# Entropy from adiabatic accessibility

## Conventions

- $\Gamma$ is the set of equilibrium states of one system. For $X\in\Gamma$ and $t>0$, $tX$ is the same state of a copy scaled by $t$.
- A *list* $(t_1Y_1,\dots,t_NY_N)$, with $Y_i\in\Gamma$ and $t_i>0$, is a state of separate scaled copies side by side. Its *amount* is $\sum_i t_i$.
- The order of entries is irrelevant, $s(tX)=(st)X$, $s(X,Y)=(sX,sY)$ and $1X=X$. An entry with coefficient zero is omitted.
- $X\prec Y$ reads "$Y$ is adiabatically accessible from $X$": a process leads from $X$ to $Y$ whose sole other net effect is that a weight has risen or fallen. The relation is considered between lists of equal amount.
- $X\sim Y$ means $X\prec Y$ and $Y\prec X$. $X\prec\prec Y$ means $X\prec Y$ but not $Y\prec X$.

## Premises

For all lists $X,Y,Z,\dots$ for which the relations are defined:

1. **Preorder.** $X\prec X$; and $X\prec Y$, $Y\prec Z$ imply $X\prec Z$.
2. **Consistency.** $X\prec X'$ and $Y\prec Y'$ imply $(X,Y)\prec(X',Y')$.
3. **Scaling.** $X\prec Y$ implies $tX\prec tY$ for every $t>0$.
4. **Splitting.** $X\sim(tX,(1-t)X)$ for $0<t<1$.
5. **Stability.** If $(X,\varepsilon Z_0)\prec(Y,\varepsilon Z_1)$ for a sequence of positive $\varepsilon\to0$, with $Z_0,Z_1$ fixed and of equal amount, then $X\prec Y$.
6. **Comparability.** Any two lists of equal amount satisfy $X\prec Y$ or $Y\prec X$.
7. **Reference states.** There are $X_0,X_1\in\Gamma$ with $X_0\prec\prec X_1$.

Splitting and scaling give $(pX,qX)\sim(p+q)X$ for $p,q>0$. Coefficients of equal states may therefore be added or split at will.

## Claim

Define, for $X\in\Gamma$,
$$S(X)=\sup\{\lambda\in\mathbb R:\ ((1-\lambda)X_0,\lambda X_1)\prec X\}.$$
A negative coefficient means that the entry stands, with positive coefficient, on the other side of $\prec$. Then:

- **(a) Order.** For lists of equal amount, $(t_1Y_1,\dots,t_NY_N)\prec(t'_1Y'_1,\dots,t'_MY'_M)$ if and only if $\sum_i t_iS(Y_i)\le\sum_j t'_jS(Y'_j)$.
- **(b) Additivity and extensivity.** The same supremum, formed for a list, equals $\sum_i t_iS(Y_i)$.
- **(c) Uniqueness.** A function $S^*$ on $\Gamma$ satisfies (a) in place of $S$ if and only if $S^*=\alpha S+\beta$ with constants $\alpha>0$ and $\beta$.

## Step 1: cancellation

**Lemma.** $(X,Z)\prec(Y,Z)$ implies $X\prec Y$.

For an integer $n\ge1$ and $k=0,\dots,n$ put
$$L_k=\left(\tfrac{n-k}{n}X,\ \tfrac kn Y,\ \tfrac1n Z\right).$$
For $k<n$, split off $\tfrac1nX$ and use the scaled hypothesis $\tfrac1n(X,Z)\prec\tfrac1n(Y,Z)$ with consistency:
$$L_k\sim\left(\tfrac{n-k-1}{n}X,\tfrac knY,\tfrac1n(X,Z)\right)\prec\left(\tfrac{n-k-1}{n}X,\tfrac knY,\tfrac1n(Y,Z)\right)\sim L_{k+1}.$$
Transitivity gives $L_0\prec L_n$, that is, $(X,\tfrac1nZ)\prec(Y,\tfrac1nZ)$. This holds for every $n$, so stability gives $X\prec Y$. $\square$

Conversely, $X\prec Y$ implies $(X,Z)\prec(Y,Z)$ by consistency. Equal entries may thus be added to or removed from both sides.

## Step 2: the reference scale

To handle all real $\lambda$ together, choose $a,b\ge0$ and write
$$B=(aX_0,bX_1),\qquad R(\lambda)=((1-\lambda+a)X_0,\ (\lambda+b)X_1),$$
with $a,b$ large enough that both coefficients in $R(\lambda)$ are nonnegative. Call $\lambda$ *admissible* for $X$ if
$$R(\lambda)\prec(X,B).$$
By Step 1 this does not depend on the choice of $a,b$: two choices are both equivalent to one with larger $a$ and $b$. It is the condition in the definition of $S$, including its sign convention.

**Monotonicity.** If $\lambda<\mu$, then $R(\lambda)\prec\prec R(\mu)$. Remove the common entries $(1-\mu+a)X_0$ and $(\lambda+b)X_1$. What remains to compare is $(\mu-\lambda)X_0$ with $(\mu-\lambda)X_1$. By scaling these are ordered as $X_0$ and $X_1$, hence strictly.

Consequently, if $\mu$ is admissible, so is every $\lambda<\mu$.

## Step 3: the supremum is finite

**Some $\lambda$ is admissible.** Suppose $\lambda=-n$ fails for every positive integer $n$. With $a=0$, $b=n$, comparability gives
$$(X,nX_1)\prec(n+1)X_0.$$
Scale by $1/n$ and split the right side:
$$(X_1,\tfrac1nX)\prec(X_0,\tfrac1nX_0).$$
Stability yields $X_1\prec X_0$, which contradicts premise 7.

**The admissible set is bounded above.** Suppose $\lambda=n$ is admissible for every positive integer $n$. With $a=n$, $b=0$,
$$(X_0,nX_1)\prec(X,nX_0)\quad\Rightarrow\quad(X_1,\tfrac1nX_0)\prec(X_0,\tfrac1nX).$$
Stability again yields $X_1\prec X_0$, a contradiction. So some $n$ is not admissible, and by Step 2 it is an upper bound.

Hence $S(X)$ is a real number.

## Step 4: every state, together with $B$, is equivalent to a reference mixture

Let $\sigma=S(X)$ and take $a,b\ge|\sigma|+1$. Then
$$(X,B)\sim R(\sigma).\tag{1}$$

**From below.** For every positive integer $n$, $\sigma-\tfrac1n$ is admissible, since some admissible number exceeds it. Add $\tfrac1nX_1$ to both sides of $R(\sigma-\tfrac1n)\prec(X,B)$. The left side then has coefficients $1-\sigma+a+\tfrac1n$ and $\sigma+b$, so
$$(R(\sigma),\tfrac1nX_0)\prec(X,B,\tfrac1nX_1).$$
Stability gives $R(\sigma)\prec(X,B)$.

**From above.** $\sigma+\tfrac1n$ is not admissible, so comparability gives $(X,B)\prec R(\sigma+\tfrac1n)$. Add $\tfrac1nX_0$ to both sides:
$$(X,B,\tfrac1nX_0)\prec(R(\sigma),\tfrac1nX_1).$$
Stability gives $(X,B)\prec R(\sigma)$. $\square$

For $X=X_0$, admissibility means $R(\lambda)\prec R(0)$, which by monotonicity holds if and only if $\lambda\le0$. For $X=X_1$ it means $R(\lambda)\prec R(1)$, hence $\lambda\le1$. Therefore
$$S(X_0)=0,\qquad S(X_1)=1.$$

## Step 5: order, additivity, extensivity

Let $Y=(t_1Y_1,\dots,t_NY_N)$ have amount $t$, and put $\Sigma=\sum_it_iS(Y_i)$. Choose $a,b$ large enough for (1) to hold for all $Y_i$. Scale each relation by $t_i$ and combine them by consistency. The coefficient of $X_0$ is
$$\sum_it_i\,(1-S(Y_i)+a)=t(1+a)-\Sigma,$$
and that of $X_1$ is $\Sigma+tb$. Thus
$$(Y,tB)\sim\big((t(1+a)-\Sigma)X_0,\ (\Sigma+tb)X_1\big).\tag{2}$$

Let $Y'$ be a second list of the same amount $t$, with sum $\Sigma'$, and let $a,b$ serve both lists. By Step 1, $Y\prec Y'$ if and only if $(Y,tB)\prec(Y',tB)$. By (2) this compares two reference mixtures.

- If $\Sigma=\Sigma'$, the mixtures coincide.
- If $\Sigma<\Sigma'$, removing common entries leaves $(\Sigma'-\Sigma)X_0$ on the left and $(\Sigma'-\Sigma)X_1$ on the right, so the relation holds strictly.
- If $\Sigma>\Sigma'$, the roles are exchanged and the relation fails.

Hence $Y\prec Y'$ if and only if $\Sigma\le\Sigma'$. This is (a).

For (b), define for the list
$$S(Y)=\sup\{\lambda:((t-\lambda)X_0,\lambda X_1)\prec Y\},$$
with the same sign convention. By (a) and $S(X_0)=0$, $S(X_1)=1$, the condition reads $\lambda\le\Sigma$; entries moved across $\prec$ move the corresponding terms across $\le$. Therefore
$$S(t_1Y_1,\dots,t_NY_N)=\sum_it_iS(Y_i).$$
One entry gives extensivity, $S(tX)=tS(X)$; several entries give additivity over copies of this system.

## Step 6: uniqueness

Let $S^*$ satisfy (a). Equivalent lists then have equal sums of $S^*$. Applied to (1), with $\sigma=S(X)$:
$$S^*(X)+aS^*(X_0)+bS^*(X_1)=(1-\sigma+a)S^*(X_0)+(\sigma+b)S^*(X_1).$$
The terms in $a$ and $b$ cancel:
$$S^*(X)=S^*(X_0)+\big[S^*(X_1)-S^*(X_0)\big]\,S(X).$$
This is $\alpha S+\beta$, with $\alpha=S^*(X_1)-S^*(X_0)>0$ because $X_0\prec\prec X_1$.

Conversely, replacing $S$ by $\alpha S+\beta$ multiplies both sums in (a) by $\alpha>0$ and adds $\beta t$ to each, so the inequality is unchanged. This proves (c). A change of reference states is such an affine change. $\square$

## Illustration: a copper block

**Model.** The block has fixed volume and constant heat capacity $C$, with the assumed value 400 J/K. Its state is its temperature $T>0$. The copy $tX$ has heat capacity $tC$, and cutting or joining pieces at equal temperature costs no energy.

**Accessibility.** For lists of equal amount $t$,
$$(t_iT_i)\prec(t'_jT'_j)\iff\sum_it_i\ln T_i\le\sum_jt'_j\ln T'_j.\tag{3}$$

*Necessary:* by the second law, the thermodynamic entropy, here $C\sum_it_i\ln T_i$ plus a constant fixed by the amount, cannot decrease in an adiabatic process.

*Sufficient:* reversible engines working between the pieces obey $\sum_it_iC\,dT_i/T_i=0$. They bring the first list to a common temperature $T_m$ with $t\ln T_m=\sum_it_i\ln T_i$, and their work lifts the weight. Let $T'_m$ be the corresponding temperature of the second list; the inequality says $T_m\le T'_m$. Friction driven by the weight heats the block to $T'_m$. The block is cut into the fractions $t'_j$, and engines run in reverse bring these to $T'_j$.

Premises 1 to 6 now follow from (3), since sums of real numbers are additive, scale with $t$, are totally ordered and keep $\le$ in the limit $\varepsilon\to0$.

**Entropy.** Take $X_0$ at $T_0=$ 300 K and $X_1$ at $T_1=$ 400 K. Premise 7 holds because $T_0<T_1$. By (3), $\lambda$ is admissible for the state at $T$ if and only if $(1-\lambda)\ln T_0+\lambda\ln T_1\le\ln T$, so
$$S(T)=\frac{\ln(T/T_0)}{\ln(T_1/T_0)}.$$

**Numbers.** For the block at $T=$ 350 K, $S=$ 0.5358. A fraction 0.5358 of the block at 400 K, together with the remaining fraction 0.4642 at 300 K, is adiabatically equivalent to the whole block at 350 K.

In the reversible passage from the two pieces to the uniform block, energy conservation gives the work delivered to the weight:
$$W=C\,[(1-S)T_0+S\,T_1-T],$$
which is 1430 J in this model.

If the same two pieces are instead put in thermal contact, with no work done, they reach 353.6 K. There the entropy is 0.5712, larger than 0.5358. By (a), the pieces can reach this state adiabatically, but the way back is closed.

At 450 K, outside the reference interval, $S=$ 1.409. The sign convention then reads: 1.409 blocks at 400 K are equivalent to one block at 450 K together with 0.4094 blocks at 300 K.

The entropy rises steadily with temperature, passing through 0 at $T_0$ and through 1 at $T_1$. The curve is $S(T)$ for the copper block, with the reference temperatures fixed at $T_0=$ 300 K and $T_1=$ 400 K. Below $T_0$ it is negative and above $T_1$ it exceeds 1; these are the two ranges in which the sign convention is needed.

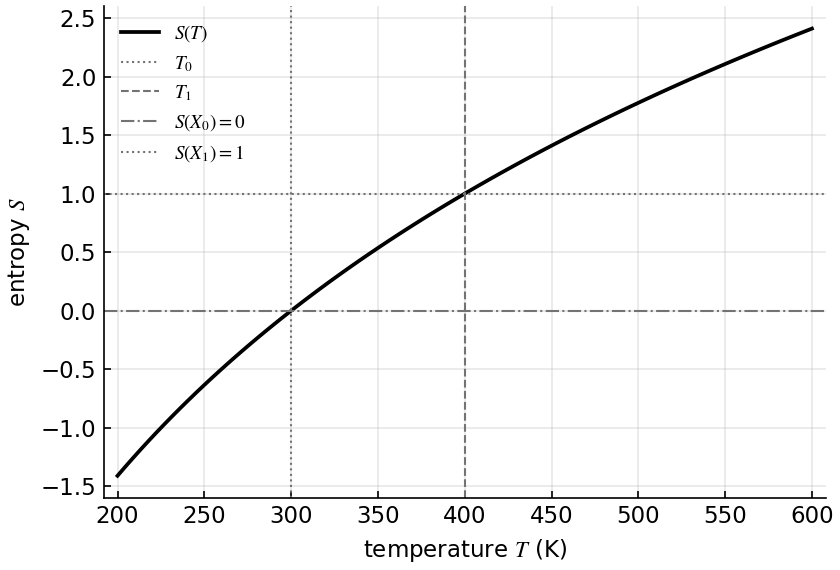

The thermodynamic entropy measured from $T_0$ is $C\ln(T/T_0)=\alpha S(T)$, with $\alpha=C\ln(T_1/T_0)=$ 115 J/K. At 350 K it equals 61.7 J/K. It is the affine change of (c) with $\beta=0$.